## Fano factor of injection from a degenerate contact

A contact of a Monte Carlo device simulation is modelled as an electron reservoir that fills the half-space $x<0$. Let $N$ be the number of electrons that cross an area $A$ of the plane $x=0$ in the $+x$ direction during a time window $\tau$. Electrons that return to the contact are not subtracted from $N$. The Fano factor of the injection is

$$\Phi=\frac{\operatorname{Var}N}{\langle N\rangle}.$$

The problems below rest on three premises.

1. The reservoir has one isotropic parabolic band, $E=p^2/2m$, with $E$ measured from the band edge and with spin degeneracy $g=2$. No barrier or potential step lies between the reservoir and the plane.
2. States are counted semiclassically, $g$ of them in each phase-space volume $h^3$. The area and the window are large enough that many incoming states lie within an energy interval $k_BT$, and sums over states are replaced by integrals.
3. Each incoming state holds either no electron or one, independently of all other states. The probability that it is filled is the Fermi function, with a temperature $T$ and a Fermi energy $E_F$ that do not fluctuate.

With the reduced energies $\varepsilon=E/k_BT$ and $\eta=E_F/k_BT$, the Fermi function and the normalised Fermi–Dirac integrals are

$$f=\frac{1}{1+e^{\varepsilon-\eta}},\qquad \mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty \varepsilon^j f\,d\varepsilon\quad (j>-1).$$

For $j>0$, integration by parts gives $d\mathcal F_j/d\eta=\mathcal F_{j-1}$, and this relation is taken to define the orders $j\le-1$. Direct integration for $j=0$, followed by two differentiations, gives

$$\mathcal F_0=\ln(1+e^\eta),\qquad \mathcal F_{-1}=\frac{e^\eta}{1+e^\eta},\qquad \mathcal F_{-2}=\frac{e^\eta}{(1+e^\eta)^2}.$$

An omitted argument is $\eta$, and $q>0$ is the elementary charge.

### Problem 1. The incoming states

How many states, filled or empty, cross the area $A$ during the window with reduced energy between $\varepsilon$ and $\varepsilon+d\varepsilon$? How are their directions distributed?

**Solution.** A state with velocity component $v_x>0$ crosses during the window if it starts inside an oblique prism of base $A$ and height $v_x\tau$. The number of such states in the momentum element $d^3p$ is

$$dM=\frac{g}{h^3}\,A\,v_x\tau\,d^3p .$$

Measure the polar angle $\theta$ from the $x$ axis, so that $v_x=v\cos\theta$ and $d^3p=p^2\,dp\,\sin\theta\,d\theta\,d\varphi$. The incoming hemisphere contributes

$$\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi .$$

Since $v\,dp=dE$ and $p^2=2mE$, the remaining factor is $vp^2\,dp=2mE\,dE$. Hence

$$dM=M_0\,\varepsilon\,d\varepsilon,\qquad M_0=\frac{2\pi g\,m\,(k_BT)^2A\tau}{h^3}. \tag{1}$$

The pure number $M_0$ carries all the dependence on area and window. The weight is linear in $\varepsilon$ because the density of states and the speed each supply a factor $\varepsilon^{1/2}$.

At every energy the azimuth is uniform, and $\theta$ has the probability density $2\cos\theta\sin\theta$. The variable $\cos^2\theta$ is therefore uniform on $[0,1]$, and a direction is sampled by setting $\cos\theta=\sqrt{\xi}$ with a uniform random number $\xi$ from that interval.

### Problem 2. Groups of equally occupied states

Divide the incoming states into groups, of which the $i$th contains $M_i$ states with a common occupation probability $f_i$. Find the distribution of the count $N_i$ of one group, and the Fano factor of the total count.

**Solution.** The occupation number $\nu$ of one state is 0 or 1, so $\nu^2=\nu$. Its mean is $f_i$ and its variance is $\langle\nu^2\rangle-\langle\nu\rangle^2=f_i(1-f_i)$. The sum of $M_i$ such independent numbers has the binomial distribution

$$P(N_i=k)=\binom{M_i}{k}f_i^{\,k}(1-f_i)^{M_i-k},$$

with

$$\langle N_i\rangle=M_if_i,\qquad \operatorname{Var}N_i=M_if_i(1-f_i). \tag{2}$$

Different groups are independent, so their variances add, as do their means:

$$\Phi=\frac{\sum_iM_if_i(1-f_i)}{\sum_iM_if_i}=1-\frac{\sum_iM_if_i^2}{\sum_iM_if_i}. \tag{3}$$

The last quotient is the occupation probability averaged over the injected electrons. Because $0<f_i<1$ at any positive temperature, $0<\Phi<1$. A group with $f_i\to1$ adds $M_i$ to the mean and nothing to the variance, while a group with $f_i\to0$ adds equal amounts to both at leading order.

### Problem 3. The sum over the reservoir

(a) Evaluate the mean, the variance and the Fano factor of $N$. (b) Obtain all cumulants of $N$ from one generating function.

**Solution.** (a) Replace $M_i$ in Eq. (2) by the element $dM$ of Eq. (1) and integrate. Since $\Gamma(2)=1$, the mean is

$$\langle N\rangle=M_0\int_0^\infty\varepsilon f\,d\varepsilon=M_0\,\mathcal F_1(\eta). \tag{4}$$

The Fermi function obeys

$$f(1-f)=\frac{\partial f}{\partial\eta}=-\frac{\partial f}{\partial\varepsilon},$$

so the variance can be integrated by parts. The boundary term $\varepsilon f$ vanishes at both ends, which leaves

$$\operatorname{Var}N=-M_0\int_0^\infty\varepsilon\,\frac{\partial f}{\partial\varepsilon}\,d\varepsilon=M_0\int_0^\infty f\,d\varepsilon=M_0\,\mathcal F_0(\eta). \tag{5}$$

The factor $M_0$ cancels in the quotient:

$$\boxed{\;\Phi(\eta)=\frac{\mathcal F_0(\eta)}{\mathcal F_1(\eta)}\;} \tag{6}$$

The Fano factor is independent of the area and of the window. Mass, density and temperature enter through the single variable $\eta$.

(b) One state has $\langle e^{s\nu}\rangle=1-f+fe^s$. For independent states the logarithms of these factors add, so the cumulant generating function is

$$C(s)=\ln\langle e^{sN}\rangle=M_0\int_0^\infty\varepsilon\,\ln\!\left(1-f+fe^s\right)d\varepsilon .$$

The argument of the logarithm equals $(1+e^{\eta+s-\varepsilon})/(1+e^{\eta-\varepsilon})$. An integration by parts gives

$$\int_0^\infty\varepsilon\ln(1+e^{\eta-\varepsilon})\,d\varepsilon=\frac12\int_0^\infty\varepsilon^2f\,d\varepsilon=\mathcal F_2(\eta),$$

and therefore

$$C(s)=M_0\left[\mathcal F_2(\eta+s)-\mathcal F_2(\eta)\right].$$

The $k$th cumulant is the $k$th derivative at $s=0$, namely $M_0\mathcal F_{2-k}(\eta)$. The cases $k=1$ and $k=2$ reproduce Eqs. (4) and (5).

### Problem 4. The two limits

Find $\Phi$ with its first correction for (a) $\eta\to-\infty$ and (b) $\eta\to+\infty$. (c) Show that $\Phi$ decreases monotonically between these limits.

**Solution.** (a) For $\eta<0$, expand $f$ in powers of $e^{\eta-\varepsilon}$ and integrate term by term:

$$\mathcal F_j(\eta)=\sum_{k=1}^\infty\frac{(-1)^{k+1}e^{k\eta}}{k^{\,j+1}} .$$

After a common factor $e^\eta$ is cancelled,

$$\Phi=\frac{1-\tfrac12e^\eta+\dots}{1-\tfrac14e^\eta+\dots}=1-\frac{e^\eta}{4}+O(e^{2\eta}). \tag{7}$$

The nondegenerate Fano factor tends to 1. In the same limit $C(s)$ approaches $M_0e^\eta(e^s-1)$, the generating function of a Poisson distribution.

(b) The closed form of $\mathcal F_0$ gives $\mathcal F_0(\eta)-\mathcal F_0(-\eta)=\eta$. Integrate this identity from $0$ to $\eta$, using $\mathcal F_1(0)=\sum_k(-1)^{k+1}/k^2=\pi^2/12$:

$$\mathcal F_1(\eta)+\mathcal F_1(-\eta)=\frac{\eta^2}{2}+\frac{\pi^2}{6}.$$

Equation (6) becomes

$$\Phi=\frac{\eta+\mathcal F_0(-\eta)}{\eta^2/2+\pi^2/6-\mathcal F_1(-\eta)} .$$

The Fermi function is smaller than the Boltzmann exponential, so both $\mathcal F_0(-\eta)$ and $\mathcal F_1(-\eta)$ lie between $0$ and $e^{-\eta}$. Dropping them for large $\eta$ leaves

$$\Phi\simeq\frac{2\eta}{\eta^2+\pi^2/3}=\frac{2}{\eta}\left[1-\frac{\pi^2}{3\eta^2}+O(\eta^{-4})\right]. \tag{8}$$

The strongly degenerate Fano factor tends to $2/\eta=2k_BT/E_F$. The leading term can be read from the two integrands. The mean counts the $M_0\eta^2/2$ states below the Fermi energy. The variance has the weight $f(1-f)$, a peak whose area tends to 1 and which is centred at $\varepsilon=\eta$, where there are $M_0\eta$ states per unit of $\varepsilon$.

(c) Differentiation of Eq. (6) gives

$$\frac{d\Phi}{d\eta}=\frac{\mathcal F_{-1}\mathcal F_1-\mathcal F_0^2}{\mathcal F_1^2}.$$

Since $\mathcal F_{-1}=1-e^{-\mathcal F_0}$, the ratio $r=\mathcal F_{-1}/\mathcal F_0$ can be written as $\int_0^1e^{-t\mathcal F_0}\,dt$. It decreases with $\eta$, because $\mathcal F_0$ increases. Consequently

$$\mathcal F_0(\eta)=\int_{-\infty}^{\eta}r(u)\,\mathcal F_0(u)\,du>r(\eta)\,\mathcal F_1(\eta).$$

Multiplication by $\mathcal F_0$ yields $\mathcal F_0^2>\mathcal F_{-1}\mathcal F_1$, so $d\Phi/d\eta<0$.

Where does the injection pass from the Poisson limit to the degenerate one? The plot shows Eq. (6) against $\eta$ together with the leading limits $1$ and $2/\eta$, which meet at $\eta=2$, where the full result is only 0.61. The Fano factor lies below both limits and approaches them on either side of this crossover, so that it is close to $2/\eta$ at the marked value $\eta=$ 16.32 of the model source in Problem 8.

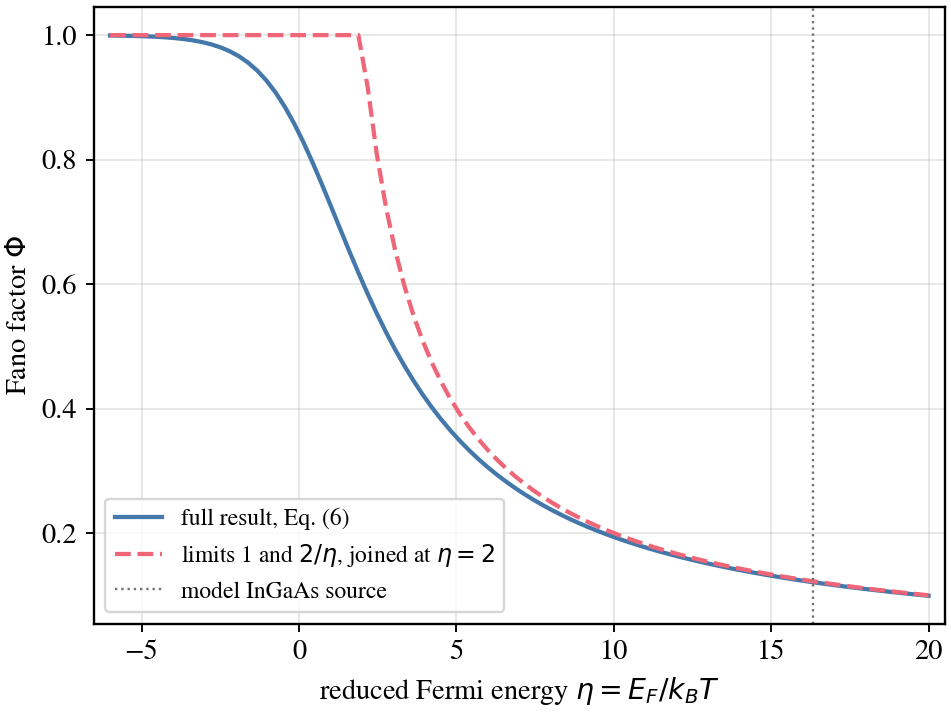

### Problem 5. Equilibrium noise of a ballistic channel

Two identical, independent reservoirs are joined by a channel that transmits every incoming electron without interaction. The window is long compared with the transit time. Define the current as $I=q(N_{\rm L}-N_{\rm R})/\tau$, where $N_{\rm L}$ and $N_{\rm R}$ are the counts injected from the left and the right, and define its one-sided zero-frequency spectral density as $S=2\tau\operatorname{Var}I$. Relate $S$ at equilibrium to the conductance $G$.

**Solution.** Let a voltage $V$ raise the left Fermi energy by $qV$ at fixed band edge. Equation (4) gives

$$\langle I\rangle=\frac{qM_0}{\tau}\left[\mathcal F_1\!\left(\eta+\frac{qV}{k_BT}\right)-\mathcal F_1(\eta)\right],\qquad G=\left.\frac{d\langle I\rangle}{dV}\right|_{V=0}=\frac{q^2M_0\mathcal F_0}{\tau k_BT}.$$

At $V=0$ the two means cancel and the two variances add. By Eq. (5),

$$S=2\tau\,\frac{q^2}{\tau^2}\,2M_0\mathcal F_0=4k_BT\,G ,$$

which is the Johnson–Nyquist relation. Contacts that injected Poisson counts with the same means would give the same $G$, but each variance would be $M_0\mathcal F_1$. They would produce $S=4k_BTG/\Phi$, which exceeds the equilibrium value by the factor $1/\Phi$.

### Problem 6. A Monte Carlo injector

Divide the range $0\le\varepsilon\le\varepsilon_c$ into $L$ cells of width $\Delta=\varepsilon_c/L$. Cell $i=0,\dots,L-1$ extends from $i\Delta$ to $(i+1)\Delta$ and, by Eq. (1), contains $M_i=M_0(i+\tfrac12)\Delta^2$ states. During the window the injector makes $K_i$ attempts in this cell, with $\langle K_i\rangle=M_i$, independently of the other cells. Each attempt draws a new energy within the cell, with a density proportional to $\varepsilon$, and injects an electron with probability $f(\varepsilon)$.

Find the mean count and the Fano factor if the attempts (a) form a Poisson process, or (b) are made by a clock at equal intervals $\tau/M_i$, with a uniformly random phase.

**Solution.** Let a bar with index $i$ denote the average over cell $i$ with weight $\varepsilon$. An attempt succeeds with probability $\bar f_i$. The function

$$Q(\varepsilon)=\varepsilon\,\mathcal F_0(\eta-\varepsilon)+\mathcal F_1(\eta-\varepsilon)$$

has the derivative $-\varepsilon f$ and vanishes at infinity, so

$$M_i\bar f_i=M_0\left[Q(i\Delta)-Q\big((i+1)\Delta\big)\right]. \tag{9}$$

The sum over cells telescopes to $\langle N\rangle=M_0[\mathcal F_1-Q(\varepsilon_c)]$. The mean count is thus independent of the cell width and of the timing of the attempts. The cutoff removes the fraction $Q(\varepsilon_c)/\mathcal F_1$ of it.

At fixed $K_i$ the count of a cell is binomial, with mean $K_i\bar f_i$ and variance $K_i\bar f_i(1-\bar f_i)$. The law of total variance adds the mean of this conditional variance to the variance of the conditional mean:

$$\operatorname{Var}N_i=M_i\bar f_i(1-\bar f_i)+\bar f_i^{\,2}\operatorname{Var}K_i . \tag{10}$$

(a) For Poisson attempts $\operatorname{Var}K_i=M_i$, and Eq. (10) reduces to $\operatorname{Var}N_i=M_i\bar f_i=\langle N_i\rangle$. The Fano factor is 1 at every $\eta$, although the injected energies follow the Fermi–Dirac flux distribution $\varepsilon f$.

(b) Let $\delta_i$ be the fractional part of $M_i$. The clock makes $\lfloor M_i\rfloor+1$ attempts with probability $\delta_i$ and $\lfloor M_i\rfloor$ attempts otherwise, so $\operatorname{Var}K_i=\delta_i(1-\delta_i)\le\tfrac14$. The last term of Eq. (10), summed over the cells, then adds at most $L/(4\langle N\rangle)$ to the Fano factor. This bound falls as $1/\tau$, and for long windows the Fano factor of the injector is

$$\Phi_\Delta=1-\frac{\sum_iM_i\bar f_i^{\,2}}{\sum_iM_i\bar f_i}. \tag{11}$$

This is Eq. (3) with the occupation replaced by its cell average.

### Problem 7. The error of the cell width

(a) For $\varepsilon_c\to\infty$ at fixed $\Delta$, find the sign of $\Phi_\Delta-\Phi$ and its leading term for small $\Delta$. (b) Find $\Phi_\Delta$ when a single cell covers the whole range up to a finite $\varepsilon_c$.

**Solution.** (a) The integral form of Eq. (3) contains the cell average of $f^2$ where Eq. (11) contains the square of the cell average of $f$. The denominators agree, so

$$\Phi_\Delta-\Phi=\frac{1}{M_0\mathcal F_1}\sum_iM_i\left[\overline{(f^2)}_i-\bar f_i^{\,2}\right].$$

Each bracket is the variance of $f$ within a cell and is positive. Cells of finite width therefore overestimate the Fano factor.

In a narrow cell at $\varepsilon\gg\Delta$, the weight is uniform and $f$ is linear to leading order. The variance of $\varepsilon$ in the cell is then $\Delta^2/12$, and that of $f$ is $f^2(1-f)^2\Delta^2/12$. The cells at $\varepsilon$ of order $\Delta$ hold of order $M_0\Delta^2$ states and do not contribute at order $\Delta^2$. The sum becomes an integral:

$$\Phi_\Delta-\Phi\simeq\frac{\Delta^2}{12\,\mathcal F_1}\int_0^\infty\varepsilon f^2(1-f)^2\,d\varepsilon .$$

Differentiating $\partial f/\partial\eta=f(1-f)$ twice more gives $\partial^3f/\partial\eta^3=f(1-f)-6f^2(1-f)^2$. The integral is therefore one sixth of the difference between the first and third derivatives of $\mathcal F_1$, that is, $(\mathcal F_0-\mathcal F_{-2})/6$. Dividing by Eq. (6) gives the relative error

$$\frac{\Phi_\Delta-\Phi}{\Phi}\simeq\frac{\Delta^2}{72}\left(1-\frac{\mathcal F_{-2}}{\mathcal F_0}\right). \tag{12}$$

For large $\eta$ the last factor tends to 1. The cell width needed for a given relative error is then set by $k_BT$ and is independent of $E_F$.

(b) A single cell holds $M_0\varepsilon_c^2/2$ states, and Eq. (11) reduces to $1-\bar f_0$:

$$\Phi_{\Delta=\varepsilon_c}=1-\frac{2\left[\mathcal F_1-Q(\varepsilon_c)\right]}{\varepsilon_c^2}. \tag{13}$$

This value tends to 1 as the cutoff is raised. A single clock for all energies thus gives a Fano factor that depends on the numerical cutoff.

### Problem 8. A model InGaAs source

An InGaAs source has the electron density $n=$ 10¹⁹ cm$^{-3}$ at $T=$ 300 K. Model it by a single isotropic parabolic valley with an assumed effective mass $m=$ 0.04 $m_e$, where $m_e$ is the free-electron mass. All results below belong to this model.

(a) Find $\eta$ and $\Phi$, and compare with the degenerate limit. (b) Find the mean and the standard deviation of the count for $A=$ 2500 nm$^2$ and $\tau=$ 1 ps. (c) For the cutoff $\varepsilon_c=$ 32, find the Fano factors that the injectors of Problem 6 deliver.

**Solution.** (a) The density includes all directions of momentum:

$$n=\frac{4\pi g}{h^3}\int_0^\infty p^2f\,dp=N_c\,\mathcal F_{1/2}(\eta),\qquad N_c=g\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}.$$

Here $N_c=$ 2.01 × 10¹⁷ cm$^{-3}$, so $\mathcal F_{1/2}(\eta)=$ 49.8. The root of this equation is $\eta=$ 16.32, which puts the Fermi energy 422 meV above the band edge. At this value $\mathcal F_0=$ 16.32 and $\mathcal F_1=$ 134.8, and Eq. (6) gives

$\Phi=$ 0.1211.

The limit $2/\eta=$ 0.1226 lies above this value by 1.2 %, in agreement with the correction $\pi^2/(3\eta^2)$ of Eq. (8).

If $f$ is replaced by a step in the density integral, then $E_F=\hbar^2(3\pi^2n)^{2/3}/2m$ for $g=2$, and the degenerate limit takes the form

$$\Phi\simeq\frac{4mk_BT}{\hbar^2(3\pi^2n)^{2/3}} .$$

This gives 0.1222. In this limit the Fano factor is proportional to the assumed mass, to the temperature and to $n^{-2/3}$.

(b) Equation (1) gives $M_0=$ 67.5. By Eq. (4) the contact injects on average 9100 electrons in the window, a one-way current $q\langle N\rangle/\tau=$ 1.46 mA. By Eq. (5) the variance is 1100, so the standard deviation is 33.2 electrons. A Poisson count with the same mean has a standard deviation of 95.4 electrons.

(c) The cutoff removes a fraction 3.8 × 10⁻⁸ of the mean count. Equations (9) and (11) give the following values for clocked cells and long windows, with the relative error taken against the result of part (a).

| $\Delta$ | Cells $L$ | $\Phi_\Delta$ | Relative error (%) | Leading term, Eq. (12) (%) |
|---|---|---|---|---|
| 4 | 8 | 0.1411 | 16.5 | 22.2 |
| 2 | 16 | 0.1276 | 5.38 | 5.56 |
| 1 | 32 | 0.1227 | 1.38 | 1.39 |
| 0.5 | 64 | 0.1215 | 0.347 | 0.347 |

A single clock for the whole energy range gives 0.737 by Eq. (13), which is 6.09 times the Fano factor of the reservoir. Poisson attempts give 1 and overestimate the variance, and with it the equilibrium noise of Problem 5, by the factor 8.26. Clocked cells of width $k_BT=$ 25.9 meV reproduce the model source's Fano factor of 0.121 with a long-window error of 1.4 %, to which the finite window of part (b) adds at most 0.73 %.